# Permutational symmetry and count of unique two-electron integrals

**Problem.** For a set of $M$ orbitals:

- (a) Relate the physicists' and the chemists' notation for the two-electron integrals.
- (b) Derive their permutational symmetry for complex and for real orbitals.
- (c) Derive the symmetry of the antisymmetrized integrals.
- (d) Give a criterion that excludes further index symmetries.
- (e) Count the unique integrals and find the limit of the count for large $M$.
- (f) Illustrate the results for a benzene-type π system with $M$ = 6.

## Premises and conventions

**P1.** The spatial orbitals $\phi_1,\dots,\phi_M$ are bounded, square-integrable functions of position. They may be complex, and they need not be orthogonal.

**P2.** Two electrons at distance $r_{12}=|\mathbf r_1-\mathbf r_2|$ interact through

$$v(\mathbf r_1,\mathbf r_2)=\frac{e^2}{4\pi\varepsilon_0\,r_{12}}$$

in SI units. This interaction acts by multiplication, is real, is symmetric in its two arguments and does not depend on spin.

**P3.** The physicists' notation lists the two conjugated orbitals first:

$$\langle ij|kl\rangle=\iint\phi_i^*(\mathbf r_1)\,\phi_j^*(\mathbf r_2)\,v\,\phi_k(\mathbf r_1)\,\phi_l(\mathbf r_2)\,d^3r_1\,d^3r_2 .\tag{1}$$

The chemists' notation lists the two orbitals of electron 1 first. With the pair density $\rho_{ab}=\phi_a^*\phi_b$,

$$(ab|cd)=\iint\rho_{ab}(\mathbf r_1)\,v\,\rho_{cd}(\mathbf r_2)\,d^3r_1\,d^3r_2 .\tag{2}$$

**P4.** A *symmetry* is a permutation of the four index positions that leaves the integral unchanged, or turns it into its complex conjugate, for every choice of orbitals of the kind considered (real or complex). Index strings $abcd$ connected by a symmetry form a *class*. The number of unique integrals is the number of classes. Equalities that come from the geometry of a particular orbital set are not used in the count.

**Convergence.** By P1 each pair density is bounded, and by the Cauchy–Schwarz inequality it is integrable. Split the integral of $|\rho_{cd}(\mathbf r_2)|/r_{12}$ over $\mathbf r_2$ at a sphere of fixed radius about $\mathbf r_1$. Inside the sphere the density is bounded and $1/r_{12}$ is integrable. Outside it $1/r_{12}$ is bounded and the density is integrable. The result therefore has a bound independent of $\mathbf r_1$, and its product with $|\rho_{ab}(\mathbf r_1)|$ is integrable. Thus (2) converges absolutely, and Fubini's theorem allows the two integrations to be taken in either order.

## (a) The two notations

Since $v$ acts by multiplication, the factors in (1) can be reordered. Those that depend on $\mathbf r_1$ form $\phi_i^*\phi_k=\rho_{ik}$, and those that depend on $\mathbf r_2$ form $\phi_j^*\phi_l=\rho_{jl}$. Comparison with (2) gives

$$\boxed{\langle ij|kl\rangle=(ik|jl)}\tag{3}$$

The translation exchanges the two middle indices. It is a one-to-one map of index strings, so the number of classes is the same in both notations.

## (b) Symmetry of the integrals

**Step 1: exchange of the electrons.** Rename the integration variables $\mathbf r_1\leftrightarrow\mathbf r_2$ in (2). The interaction is unchanged by P2, and the order of integration may be reversed. Hence

$$(ab|cd)=(cd|ab).\tag{4}$$

**Step 2: complex conjugation.** The interaction is real, and $\rho_{ab}^*=\phi_a\phi_b^*=\rho_{ba}$. Conjugating (2) therefore reverses both pairs at once:

$$(ab|cd)^*=(ba|dc).\tag{5}$$

**Step 3: complex orbitals.** Let $X$ be the operation $abcd\to cdab$ and $Y$ the operation $abcd\to badc$. Each is its own inverse, and their product in either order is $abcd\to dcba$. They generate the group $G_4=\{1,X,Y,XY\}$ of four elements, which gives the fourfold symmetry

$$(ab|cd)=(cd|ab)=(ba|dc)^*=(dc|ba)^*.\tag{6}$$

Setting $abcd=ikjl$ and translating each member with (3) gives

$$\boxed{\langle ij|kl\rangle=\langle ji|lk\rangle=\langle kl|ij\rangle^*=\langle lk|ji\rangle^*}\tag{7}$$

**Step 4: real orbitals.** If all orbitals are real, every integral is real and $\rho_{ab}=\rho_{ba}$. Each pair can then be reversed separately. There are two orders within the first pair, two within the second, and by (4) two orders of the pairs, which makes $2\cdot2\cdot2=8$ arrangements:

$$\begin{aligned}(ab|cd)&=(ba|cd)=(ab|dc)=(ba|dc)\\&=(cd|ab)=(dc|ab)=(cd|ba)=(dc|ba).\end{aligned}\tag{8}$$

These are all the permutations that keep positions 1, 2 together and positions 3, 4 together. A product of two such permutations has the same property, so they form a group $G_8$. Translated member by member with (3), the eightfold symmetry reads

$$\boxed{\begin{aligned}\langle ij|kl\rangle&=\langle kj|il\rangle=\langle il|kj\rangle=\langle kl|ij\rangle\\&=\langle ji|lk\rangle=\langle li|jk\rangle=\langle jk|li\rangle=\langle lk|ji\rangle\end{aligned}}\tag{9}$$

## (c) Antisymmetrized integrals

In this part the indices label spin orbitals $\chi_i$ whose spin components satisfy P1, and each integration in (1) includes a sum over spin. Steps 1 and 2 go through unchanged because $v$ does not depend on spin, so (7) holds. Define

$$\langle ij\|kl\rangle=\langle ij|kl\rangle-\langle ij|lk\rangle .\tag{10}$$

This is the matrix element of $v$ between two-electron determinants $\Phi_{ij}=[\chi_i(1)\chi_j(2)-\chi_j(1)\chi_i(2)]/\sqrt2$. Multiplying out gives

$$\langle\Phi_{ij}|v|\Phi_{kl}\rangle=\tfrac12\big[\langle ij|kl\rangle-\langle ij|lk\rangle-\langle ji|kl\rangle+\langle ji|lk\rangle\big].$$

By (7) the fourth term equals the first and the third equals the second, which leaves (10).

**Exchange in the ket.** Exchanging $k$ and $l$ exchanges the two terms of the definition:

$$\langle ij\|lk\rangle=\langle ij|lk\rangle-\langle ij|kl\rangle=-\langle ij\|kl\rangle .$$

**Exchange in the bra.** Apply the first equality of (7) to both terms:

$$\langle ji\|kl\rangle=\langle ji|kl\rangle-\langle ji|lk\rangle=\langle ij|lk\rangle-\langle ij|kl\rangle=-\langle ij\|kl\rangle .$$

**Exchange of bra and ket.** By (7), $\langle kl|ij\rangle^*=\langle ij|kl\rangle$ and $\langle kl|ji\rangle^*=\langle ij|lk\rangle$. Subtracting the second equation from the first gives $\langle kl\|ij\rangle^*=\langle ij\|kl\rangle$. Together,

$$\boxed{\langle ij\|kl\rangle=-\langle ji\|kl\rangle=-\langle ij\|lk\rangle=\langle kl\|ij\rangle^*}\tag{11}$$

An antisymmetrized integral with $i=j$ or $k=l$ equals its own negative and vanishes. For $n$ spin orbitals it is therefore enough to keep $i<j$ and $k<l$. These integrals form a Hermitian matrix of dimension $Q=n(n-1)/2$, which is fixed by its $Q(Q+1)/2$ elements on and above the diagonal.

## (d) Criterion that excludes further symmetries

Return to spatial orbitals in the chemists' notation, with $M\ge2$. The four index positions can be split into two pairs in three ways:

$$\Pi_1=\{1,2\}\{3,4\},\qquad\Pi_2=\{1,3\}\{2,4\},\qquad\Pi_3=\{1,4\}\{2,3\}.$$

For each pairing, put orbital 1 on one pair of positions and orbital 2 on the other. This gives

$$W_1=(11|22),\qquad W_2=(12|12),\qquad W_3=(12|21).\tag{12}$$

By (6), the modulus $|W_m|$ does not depend on which pair receives orbital 1. A symmetry preserves moduli by P4. It can therefore carry $\Pi_m$ into $\Pi_{m'}$ only if $|W_m|=|W_{m'}|$ for every choice of orbitals.

**Real orbitals.** Here $W_2=W_3$ by (8). The group $G_8$ consists of all permutations that preserve $\Pi_1$, so any other permutation carries $\Pi_1$ into $\Pi_2$ or $\Pi_3$. One real orbital pair with $|W_1|\ne|W_2|$ thus excludes every permutation outside $G_8$.

**Complex orbitals.** Each of the $4!$ permutations of the positions permutes the three pairings. Exchanging positions 2 and 3 interchanges $\Pi_1$ and $\Pi_2$, and exchanging positions 1 and 2 interchanges $\Pi_2$ and $\Pi_3$. These two interchanges generate all six permutations of the pairings. By the homomorphism theorem, $4!/3!=4$ permutations of the positions leave every pairing fixed. The four elements of $G_4$ do so, and hence every other permutation moves some pairing. One complex orbital pair with three different moduli $|W_1|$, $|W_2|$, $|W_3|$ thus excludes every permutation outside $G_4$.

Part (f) supplies both examples. The classes to be counted are therefore the orbits of $G_8$ for real orbitals and of $G_4$ for complex orbitals.

## (e) Number of unique integrals

### Real orbitals

By (8), the order within a pair is irrelevant, so choose $a\ge b$. For each $a$ there are $a$ values of $b$, and the number of pairs is

$$P=\sum_{a=1}^{M}a=\frac{M(M+1)}{2}.$$

The label $p=a(a-1)/2+b$ takes each value from 1 to $P$ once. Give the pair $c\ge d$ the label $q$ in the same way. The order of the two pairs is also irrelevant, so each class has one representative with $p\ge q$. Their number is

$$N_{\mathrm R}=\sum_{p=1}^{P}p=\frac{P(P+1)}{2}.$$

Inserting $P$ and $P+1=(M^2+M+2)/2$ gives

$$\boxed{N_{\mathrm R}=\frac{M(M+1)(M^2+M+2)}{8}}\tag{13}$$

Multiplying out and dividing by $M^4/8$ gives

$$\frac{N_{\mathrm R}}{M^4/8}=1+\frac2M+\frac3{M^2}+\frac2{M^3}.\tag{14}$$

This ratio exceeds 1 for every finite $M$ and tends to 1 as $M\to\infty$, so $N_{\mathrm R}\sim M^4/8$.

### Check by Burnside's lemma

For a finite group acting on a finite set, the number of orbits equals the number of fixed elements averaged over the group. Here the set consists of the $M^4$ index strings. A permutation fixes a string when the indices that it interchanges are equal, and each index left free contributes a factor $M$.

| Image of $abcd$ | Condition for a fixed string | Fixed strings | In $G_4$ |
|---|---|---|---|
| $abcd$ | none | $M^4$ | yes |
| $bacd$ | $a=b$ | $M^3$ | no |
| $abdc$ | $c=d$ | $M^3$ | no |
| $badc$ | $a=b,\ c=d$ | $M^2$ | yes |
| $cdab$ | $a=c,\ b=d$ | $M^2$ | yes |
| $dcba$ | $a=d,\ b=c$ | $M^2$ | yes |
| $dcab$ | $a=b=c=d$ | $M$ | no |
| $cdba$ | $a=b=c=d$ | $M$ | no |

The average over all eight rows is $(M^4+2M^3+3M^2+2M)/8$, which is (13) multiplied out.

### Classes by index pattern

In the next table different letters stand for different orbitals. The number of classes is the number of ways to choose the orbitals, where letters that (8) can interchange are chosen without order. Four different orbitals can be paired in three ways. The size of a class is the number of distinct strings among the eight in (8).

| Pattern | Number of classes | Size of a class |
|---|---|---|
| $(aa\vert aa)$ | $M$ | 1 |
| $(aa\vert ab)$ | $M(M-1)$ | 4 |
| $(aa\vert bb)$ | $\binom M2$ | 2 |
| $(ab\vert ab)$ | $\binom M2$ | 4 |
| $(aa\vert bc)$ | $M\binom{M-1}2$ | 4 |
| $(ab\vert ac)$ | $M\binom{M-1}2$ | 8 |
| $(ab\vert cd)$ | $3\binom M4$ | 8 |

The numbers of classes add up to (13). Weighted with the sizes, they add up to $M^4$. The classes with fewer than eight members are the reason why $N_{\mathrm R}$ exceeds $M^4/8$.

### Complex orbitals

Averaging the fixed strings over the four elements of $G_4$ gives

$$\boxed{N_{\mathrm C}=\frac{M^4+3M^2}{4}=\frac{M^2(M^2+3)}{4}}\tag{15}$$

so that $N_{\mathrm C}\sim M^4/4$ for large $M$.

If a string is fixed by $Y$ or by $XY$, then by (6) its integral equals its own conjugate and is real. This applies to the $M(M+1)/2$ classes $(aa|cc)$, with $a=c$ included, and to the $M(M-1)/2$ classes $(ab|ba)$ with $a\ne b$. Together these are $M^2$ classes. Each remaining class is specified by a real and an imaginary part, so all integrals are fixed by

$$M^2+2\,(N_{\mathrm C}-M^2)=\frac{M^2(M^2+1)}{2}\tag{16}$$

real numbers.

## (f) Illustration: a benzene-type π system

**Model.** Take the benzene-type π system of one hexagon of a honeycomb two-dimensional channel. Six centres $\mathbf R_a$, numbered consecutively, lie in the plane $z=0$ on a regular hexagon of assumed side $L$ = 1.4 Å. Each carries one real, normalized orbital

$$\phi_a(\mathbf r)=\mathcal N z\,e^{-\alpha|\mathbf r-\mathbf R_a|^2},\qquad\mathcal N^2=4\alpha\left(\frac{2\alpha}{\pi}\right)^{3/2},$$

with an assumed exponent $\alpha$ = 1.0 Å⁻². The energies below belong to this model. The counts depend on $M$ = 6 and on no other parameter.

**Counts.** There are 1296 index strings and $P$ = 21 pairs. Equation (13) gives **231 unique integrals for real orbitals**, a reduction by a factor of 5.61. The leading term $M^4/8$ is 162, and the ratio (14) is 1.43. For complex orbitals (15) gives **351 unique integrals**, which by (16) are fixed by 666 real numbers. With two spin orbitals per spatial orbital, $Q$ = 66, and 2211 antisymmetrized integrals determine all the others through (11).

The reduction factors $M^4/N_{\mathrm R}$ and $M^4/N_{\mathrm C}$, drawn from (13) and (15) as continuous functions of $M$, rise from 1 for a single orbital toward the group orders 8 and 4 without reaching them. The real case approaches its limit more slowly, because its leading correction is of relative order $1/M$, against $1/M^2$ in the complex case. At the marked value $M$ = 6 the factors are 5.61 and 3.69.

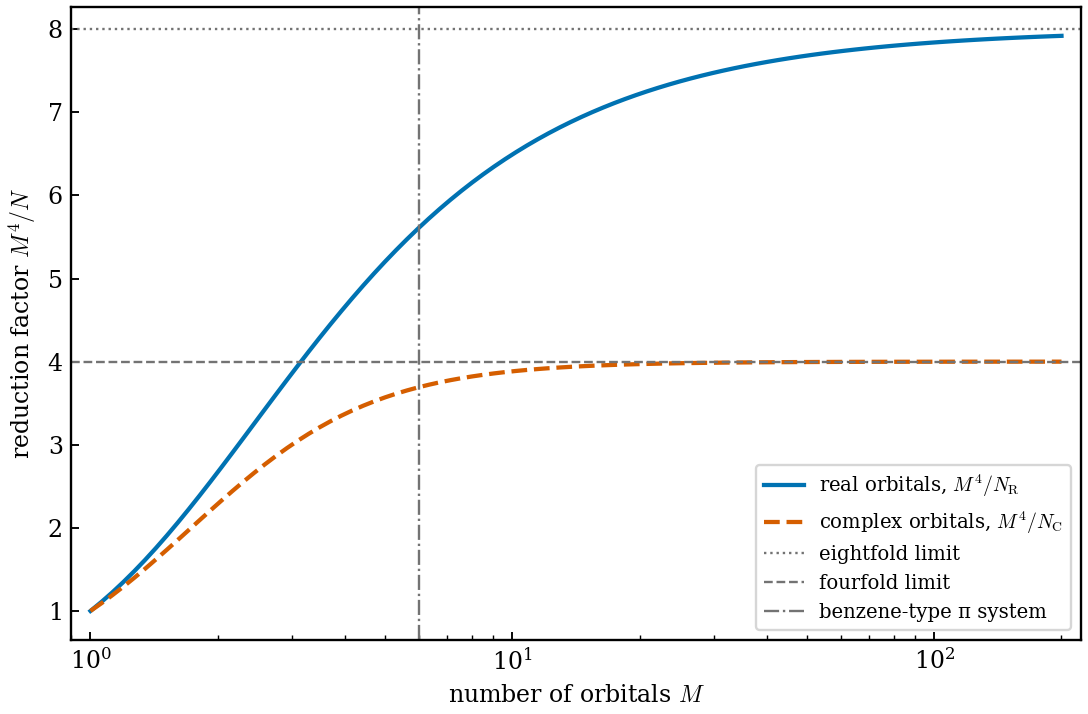

**Reduction to one function.** Let $\mathbf m_{ab}=(\mathbf R_a+\mathbf R_b)/2$ be the midpoint of two centres. The identity

$$|\mathbf r-\mathbf R_a|^2+|\mathbf r-\mathbf R_b|^2=2|\mathbf r-\mathbf m_{ab}|^2+\tfrac12|\mathbf R_a-\mathbf R_b|^2$$

shows that $\rho_{ab}$ is the normalized density $\mathcal N^2z^2e^{-2\alpha r^2}$, shifted to $\mathbf m_{ab}$ and multiplied by the overlap $S_{ab}=e^{-\alpha|\mathbf R_a-\mathbf R_b|^2/2}$. Therefore

$$(ab|cd)=S_{ab}\,S_{cd}\,V(D),\qquad D=|\mathbf m_{ab}-\mathbf m_{cd}|,\tag{17}$$

where $V(D)$ is the Coulomb energy of two such normalized densities. The right side is unchanged by each of the eight permutations in (8).

To find $V$, write $1/r_{12}=(2/\sqrt\pi)\int_0^\infty e^{-u^2r_{12}^2}\,du$ and put $t^2=u^2/(\alpha+u^2)$. Take the $x$ axis along the line joining the midpoints. The average of $e^{-u^2r_{12}^2}$ over the two densities splits into three factors.

- The difference $x_1-x_2$ is Gaussian with mean $D$ and variance $1/(2\alpha)$. Completing the square gives $\sqrt{1-t^2}\,e^{-\alpha D^2t^2}$.
- The difference $y_1-y_2$ has the same variance and mean zero, and gives $\sqrt{1-t^2}$.
- With $s=(z_1+z_2)/\sqrt2$ and $w=(z_1-z_2)/\sqrt2$, the weight $z_1^2z_2^2$ becomes $(s^2-w^2)^2/4$. The factor $e^{-2u^2w^2}$ multiplies the Gaussian variance of $w$ by $1-t^2$. The second and fourth Gaussian moments then give $\sqrt{1-t^2}\cdot\tfrac14\big[3-2(1-t^2)+3(1-t^2)^2\big]$.

Since $du=\sqrt\alpha\,(1-t^2)^{-3/2}dt$, the three square roots cancel, and

$$V(D)=\frac{e^2}{4\pi\varepsilon_0}\,2\sqrt{\frac\alpha\pi}\int_0^1\left(1-t^2+\tfrac34t^4\right)e^{-\alpha D^2t^2}\,dt .\tag{18}$$

**Values.** Neighbouring centres have the overlap $S=e^{-\alpha L^2/2}$ = 0.375. Second neighbours lie $\sqrt3\,L$ apart and have the overlap $S^3$. Equations (17) and (18) give the following example for each index pattern.

| Example | Classes of this pattern | $S_{ab}S_{cd}$ | $D$ | Value (eV) |
|---|---|---|---|---|
| $U=(11\vert 11)$ | 6 | $1$ | $0$ | 13.3 |
| $(11\vert 12)$ | 30 | $S$ | $L/2$ | 4.35 |
| $J=(11\vert 22)$ | 15 | $1$ | $L$ | 8.54 |
| $K=(12\vert 12)$ | 15 | $S^2$ | $0$ | 1.87 |
| $(11\vert 23)$ | 60 | $S$ | $\sqrt7\,L/2$ | 2.61 |
| $(12\vert 13)$ | 60 | $S^4$ | $L/2$ | 0.230 |
| $(12\vert 34)$ | 45 | $S^2$ | $3L/2$ | 0.882 |

The second column adds up to 231, in agreement with (13). For these real orbitals $W_1=J$ is larger than $W_2=K>0$. By part (d), real orbitals have no symmetry beyond the eightfold one.

**Complex combinations.** Replace $\phi_1$ and $\phi_2$ by the normalized orbitals $\psi_{1,2}=(\phi_1\pm\mathrm i\phi_2)/\sqrt2$. Their pair densities are

$$|\psi_1|^2=|\psi_2|^2=\tfrac12(\phi_1^2+\phi_2^2),\qquad\psi_1^*\psi_2=(\psi_2^*\psi_1)^*=\tfrac12(\phi_1^2-\phi_2^2)-\mathrm i\,\phi_1\phi_2 .$$

Insert them in (2). For the real orbitals, (17) gives $(22|22)=U$ and $(22|12)=(11|12)$, and the latter equality removes the imaginary part of $W_2$. The integrals (12) of the complex orbitals are then

- $W_1=\tfrac12(U+J)$ = 10.9 eV,
- $W_2=\tfrac12(U-J)-K$ = 0.495 eV,
- $W_3=\tfrac12(U-J)+K$ = 4.23 eV.

Reversing a single pair turns $W_2$ into $W_3$ and changes the integral by $W_3-W_2$ = 3.74 eV, which is twice the integral $K$. All three moduli differ, so by part (d) complex orbitals have no symmetry beyond the fourfold one. For six orbitals, index symmetry thus reduces the 1296 integrals to 231 in the real case and to 351 in the complex case.